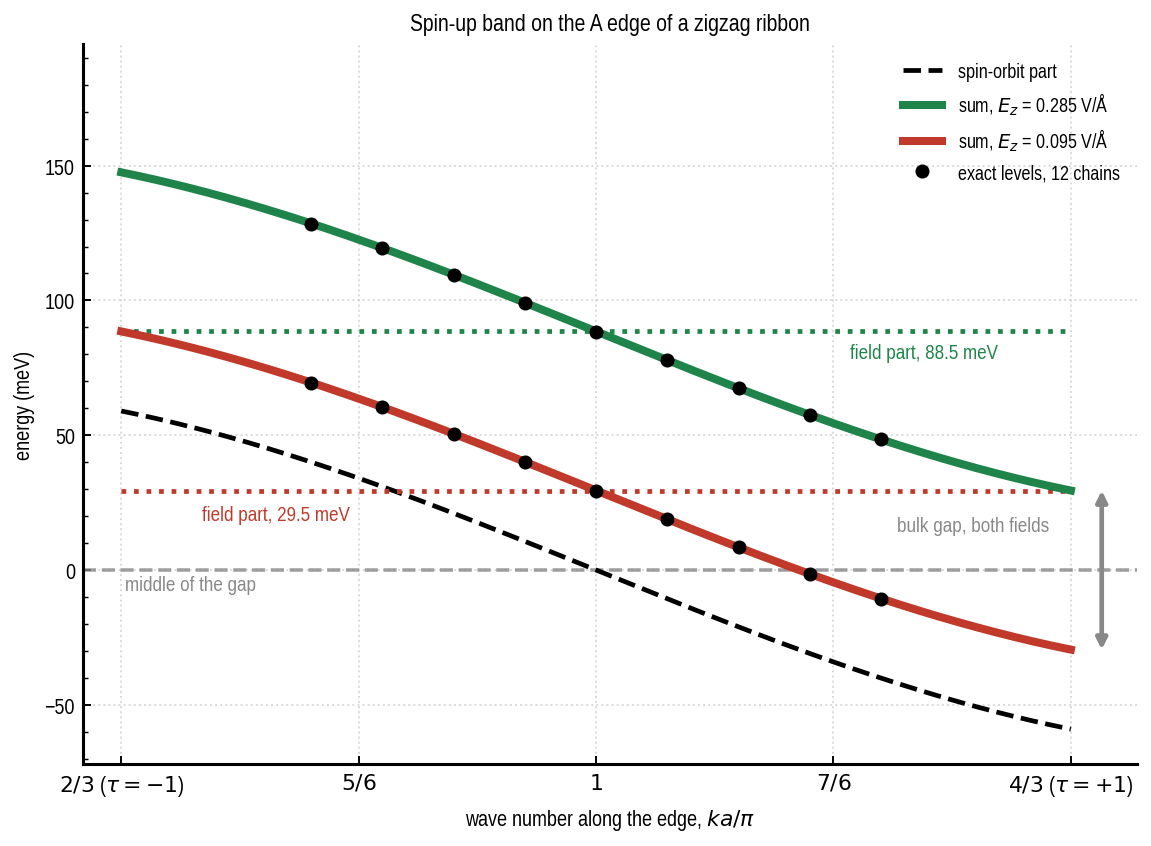

The curves describe a buckled honeycomb layer in the Kane–Mele tight-binding model, without Rashba terms. $E_z$ is the normal field at the atoms, and $\tau=\pm1$ labels the valleys.

**1. The bulk gap is equally wide at both fields. With the Fermi level at mid-gap, which field leaves this edge conducting?**

Follow each solid curve from valley to valley against the grey arrow. Only one passes through the whole gap, joining the conduction band at $\tau=-1$ to the valence band at $\tau=+1$. The other begins and ends in the conduction band. The gap's width is therefore no guide to the edge: what counts is whether the band's two ends lie on opposite sides of zero.

**2. Why can't the edge channel disappear while the bulk gap stays open, and at what field does it go?**

At each valley the edge state merges with the bulk, so the end of its band is a bulk band edge. To change from valence to conduction band, the right-hand end must pass through zero, and there the gap closes. The field shifts the band rigidly and in proportion to $E_z$. Since the right-hand ends of red and green lie equally far below and above zero, the closing field is midway between the two:

$$E_z=\frac{0.095+0.285}{2}=0.190\ \text{V/Å}.$$

That is well beyond the 0.05 V/Å or so that gates reach.

**3. Time reversal survives in both fields. Why doesn't the Kramers pair at $ka=\pi$ save the green channel?**

The spin-down band on this edge is the mirror image about $ka=\pi$, so the two spins meet there, at the dotted level of each colour. Kramers' theorem protects that meeting but doesn't fix its energy. Compare the green meeting point with the top of the arrow: the degeneracy is intact, but lies outside the gap's energy window. Even the red one needn't lie at mid-gap; its channel is secured by the band's ends.

**4. At $ka=\pi$ the edge state sits entirely on the outermost chain. Does that chain's own spin-orbit term account for the slope there?**

No. Let $\lambda=59$ meV be half the zero-field gap and $\lambda_2=\lambda/(3\sqrt3)$. The outermost chain alone gives $2\lambda_2\sin ka$, a fall of about 23 meV between $ka/\pi=5/6$ and $7/6$. Read the dashed curve's fall over the same interval: it is three times as large.

The rest comes from the tail. Away from $\pi$, the amplitude changes by a factor $r=-2\cos(ka/2)$ from one A chain to the next, and the spin-orbit hopping between them is $-2\lambda_2\sin(ka/2)$. To first order their interference adds

$$2r\,[-2\lambda_2\sin(ka/2)]=4\lambda_2\sin ka.$$

The tail's weight vanishes as $r^2$, but its interference with the outermost chain is linear in $r$. It therefore supplies two thirds of the velocity at the very point where the tail is gone. The black dots, from full diagonalisation of a 12-chain ribbon, follow the total.

Cost: a run of the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
